**Student:** A bubble of radius $R_0$ is supposed to dissolve in $t_0=R_0^2/[2DK(1-f)]$. Here it is carbon dioxide, $R_0=50$ µm, in gas-free water. I put in numbers and get a time. What is there to discuss?

**Lecturer:** The concentration profile behind that time. Let us state the model first. The bubble is a sphere of one gas at constant temperature and pressure, with surface tension neglected. It travels with the water, so water moves past it only because the radius changes. The gas dissolves without reacting. Its concentration in the bubble is $c_g$, in the water at the interface $Kc_g$, and far away $fKc_g$ with $0\le f<1$. $D$ is the diffusion coefficient in water.

**Student:** And the numbers for carbon dioxide?

**Lecturer:** We assume $K=0.8$ and $D=2 \times 10^{-9}$ m²/s, so the times we obtain belong to this model bubble. Gas-free water means $f=0$. Now define

$$\varepsilon=K(1-f),\qquad \psi(r,t)=\frac{c(r,t)-fKc_g}{Kc_g(1-f)} .$$

Then $\psi=1$ at $r=R(t)$, $\psi\to0$ far away, and $\psi=0$ throughout the water at $t=0$. Incompressible water follows the interface with radial velocity $R^2\dot R/r^2$. Diffusion and the gas balance of the bubble give

$$\frac{\partial\psi}{\partial t}+\frac{R^2\dot R}{r^2}\frac{\partial\psi}{\partial r}=\frac{D}{r}\frac{\partial^2(r\psi)}{\partial r^2},\qquad \dot R=\varepsilon D\left.\frac{\partial\psi}{\partial r}\right|_{R}.$$

## Where the assumption enters

**Student:** I would set the left side of the first equation to zero. Then $\psi=R/r$, the slope at the interface is $-1/R$, and $R\dot R=-\varepsilon D$. Integrating from $R_0$ to zero gives $t_0=R_0^2/(2\varepsilon D)$.

**Lecturer:** That is the assumption: the profile is taken to be the steady one for the present radius. In the model, $t_0=0.781$ s.

**Student:** Diffusion in water is slow, so surely the profile is steady enough?

**Lecturer:** Compare two times. Diffusion crosses a distance $R_0$ in a time of order $R_0^2/D$, and the bubble lives for $t_0$. Their ratio is

$$\frac{R_0^2/D}{t_0}=2\varepsilon .$$

$D$ has cancelled. A smaller $D$ slows the profile and the shrinkage alike. The small parameter has to be $\varepsilon$, and here it is 0.800.

## A balance that keeps the dropped terms

**Student:** Then keep the left side. But now you have a moving boundary, and I see no closed solution.

**Lecturer:** We can still get an exact relation for the lifetime from a weighted balance. Multiply the diffusion equation by $r$ and integrate from $R$ to infinity. Define

$$M(t)=\int_R^\infty r\,\psi\,dr,\qquad J(t)=\int_R^\infty\frac{\psi}{r^2}\,dr .$$

Take the three terms in turn. The lower limit moves, so

$$\int_R^\infty r\,\frac{\partial\psi}{\partial t}\,dr=\dot M+R\dot R .$$

The diffusion term integrates directly, and the interface condition replaces the slope:

$$D\int_R^\infty\frac{\partial^2(r\psi)}{\partial r^2}dr=-D-DR\left.\frac{\partial\psi}{\partial r}\right|_R=-D-\frac{R\dot R}{\varepsilon}.$$

For the flow term, integrate by parts:

$$R^2\dot R\int_R^\infty\frac1r\frac{\partial\psi}{\partial r}\,dr=-R\dot R+R^2\dot R\,J .$$

**Student:** So the two bare $R\dot R$ terms cancel:

$$\dot M=-D-\frac{R\dot R}{\varepsilon}-R^2\dot R\,J .$$

**Lecturer:** Yes. Integrate from $t=0$, where $M=0$, to the dissolution time $T$, where $R=0$. Since $\psi$ has its maximum at the interface, $\dot R\le0$, and

$$\frac{T}{t_0}=1-\frac{2\varepsilon}{R_0^2}M(T)+\frac{2\varepsilon}{R_0^2}\int_0^T R^2|\dot R|\,J\,dt .$$

No small parameter has been used. The second term on the right shortens the life, and the third lengthens it.

## The first correction

**Student:** You have moved the difficulty into $M(T)$ and $J$. Which of them matters first?

**Lecturer:** The maximum principle gives $0\le\psi\le1$, hence $J\le1/R$. The last term therefore lies between 0 and

$$\frac{2\varepsilon}{R_0^2}\int_0^{R_0}R\,dR=\varepsilon .$$

For $M(T)$, let $\varepsilon$ be small. During the lifetime the dissolved gas spreads over a distance of order $\sqrt{Dt_0}=R_0/\sqrt{2\varepsilon}$, which then greatly exceeds $R_0$. At leading order the bubble is a point source for this halo. In units of $\psi$ times volume, its rate is $4\pi DR(s)$ at time $s$, with $R(s)=R_0\sqrt{1-s/t_0}$.

**Student:** The water also flows inward. Why may the halo ignore that?

**Lecturer:** At distance $r$, the ratio of flow to diffusion is of order $r|u|/D$ with $u=R^2\dot R/r^2$. At leading order this equals $\varepsilon R/r$, which is at most $\varepsilon$. So superpose diffusing point sources:

$$\psi(r,t_0)\simeq\int_0^{t_0}\frac{4\pi D\,R(s)}{[4\pi D(t_0-s)]^{3/2}}\,e^{-r^2/[4D(t_0-s)]}\,ds .$$

Each source contributes to $M$ through a Gaussian integral, and

$$M(t_0)\simeq\sqrt{\frac D\pi}\int_0^{t_0}\frac{R(s)}{\sqrt{t_0-s}}\,ds
=R_0\sqrt{\frac{Dt_0}{\pi}} .$$

The last step is short because $R(s)/\sqrt{t_0-s}=R_0/\sqrt{t_0}$ is constant. With $Dt_0=R_0^2/(2\varepsilon)$,

$$\boxed{\,T\simeq t_0\left[1-\sqrt{\frac{2\varepsilon}{\pi}}\,\right]\,}$$

at first order in $\sqrt\varepsilon$.

**Student:** Can I check the halo without repeating your integral?

**Lecturer:** Count the gas. The source integral can be written as

$$\psi(r,t_0)\simeq\sqrt{\frac{\varepsilon}{2\pi}}\;E_1\!\left(\frac{\varepsilon r^2}{2R_0^2}\right),\qquad E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .$$

Its integral $\int_0^\infty r^2\psi\,dr$ is $R_0^3/(3\varepsilon)$. Multiply by $4\pi$ and by the concentration scale $\varepsilon c_g$, and you recover $\tfrac43\pi R_0^3c_g$, the gas the bubble started with.

## An objection about the growing layer

**Student:** I would have done it faster. A sphere of fixed radius in initially uniform water has the slope $-(1/R+1/\sqrt{\pi Dt})$. Put the current radius into that:

$$\dot R=-\varepsilon D\left(\frac1R+\frac1{\sqrt{\pi Dt}}\right).$$

**Lecturer:** Find its first correction. Multiply by $2R$, insert the leading $R(t)$ in the added term, and integrate. With $x=t/t_0$,

$$\frac{T}{t_0}\simeq1-\sqrt{\frac{2\varepsilon}{\pi}}\int_0^1\sqrt{\frac{1-x}{x}}\,dx=1-\sqrt{\frac{\pi\varepsilon}{2}} .$$

**Student:** That correction is larger by a factor $\pi/2$. Which one is right?

**Lecturer:** The one with the full release history. Your equation treats the bubble as if it had had its present radius since $t=0$. It was larger before, so it has released more gas than your halo contains. The missing gas would reduce the outward flux, so your equation dissolves the bubble too fast at this order. In our setting your first-order reduction is 112 % of $t_0$, which would make the lifetime negative.

## The size in this setting

**Student:** And your correction?

**Lecturer:** It shortens $t_0$ by 71.4 %, or 0.558 s. Taken literally, the corrected time is 0.224 s.

**Student:** You derived that for small $\varepsilon$, and then you put in 0.800. Why should I believe it?

**Lecturer:** As a lifetime, you should not. The number says how large the first correction is, and a correction of that size does not justify stopping the expansion there. But the weighted balance holds for any $\varepsilon>0$ in this model, so we can use it to bracket $T$.

**Student:** The upper limit is easy. $M$ cannot be negative, and the last term is at most $\varepsilon$. So $T\le t_0(1+\varepsilon)$.

**Lecturer:** Good. For the lower limit, use the gas count at dissolution, $\int_0^\infty r^2\psi\,dr=R_0^3/(3\varepsilon)$, which follows from conservation for any $\varepsilon>0$. Set $a=R_0\varepsilon^{-1/3}$. The function $r-r^2/a$ is positive for $0<r<a$ and negative beyond, and $0\le\psi\le1$, so

$$M(T)-\frac1a\int_0^\infty r^2\psi\,dr\le\int_0^a\left(r-\frac{r^2}{a}\right)dr=\frac{a^2}{6}.$$

The gas count makes the subtracted term $a^2/3$. Hence $M(T)\le a^2/2$, and

$$t_0\left(1-\varepsilon^{1/3}\right)\le T\le t_0\left(1+\varepsilon\right).$$

| Time for the model bubble | Value (s) |
|---|---:|
| Steady-profile time $t_0$ | 0.781 |
| With the first correction | 0.224 |
| Lower limit on $T$ | 0.0560 |
| Upper limit on $T$ | 1.41 |

**Student:** Does that bracket decide whether the bubble outlives a given transit time?

**Lecturer:** It does if the transit time lies outside the bracket. Assume a transit time of 0.04 s. That is below the lower limit, so the bubble survives. Now assume 0.4 s instead.

**Student:** Then $t_0$ says it survives, and the first correction says it is gone.

**Lecturer:** And that transit time lies inside the bracket, so neither answer is established. To decide it, you would solve the moving-boundary problem with the left side kept.

$T/t_0$ is plotted here against $\varepsilon$, the only parameter on which the two estimates and the two limits depend in these units. Towards small $\varepsilon$ the limits close in on the steady-profile value, with the first correction between them. At our $\varepsilon=0.800$ they are far apart.

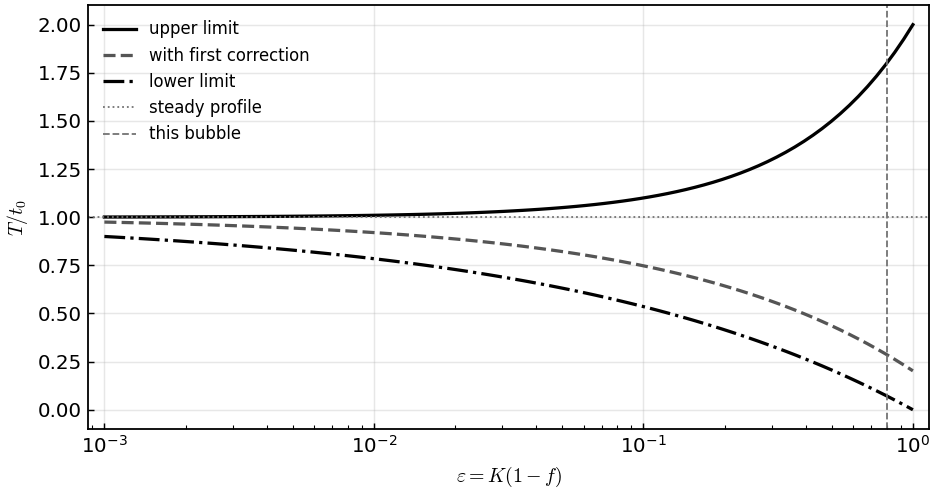

**Student:** When could I have used $t_0$ with a first correction of, say, 10 %?

**Lecturer:** Set $\sqrt{2\varepsilon/\pi}=0.1$. This gives $\varepsilon=0.0157$. With our assumed $K$, the water would need a saturation fraction of $f=0.980$.

**Student:** So degassing the water shortens $t_0$, but it also increases the first fractional correction to $t_0$.

**Lecturer:** Yes: $t_0$ varies as $1/(1-f)$, while that correction varies as $\sqrt{1-f}$. Changing the bubble radius does not help, because $R_0$ drops out of $\sqrt{2K(1-f)/\pi}$.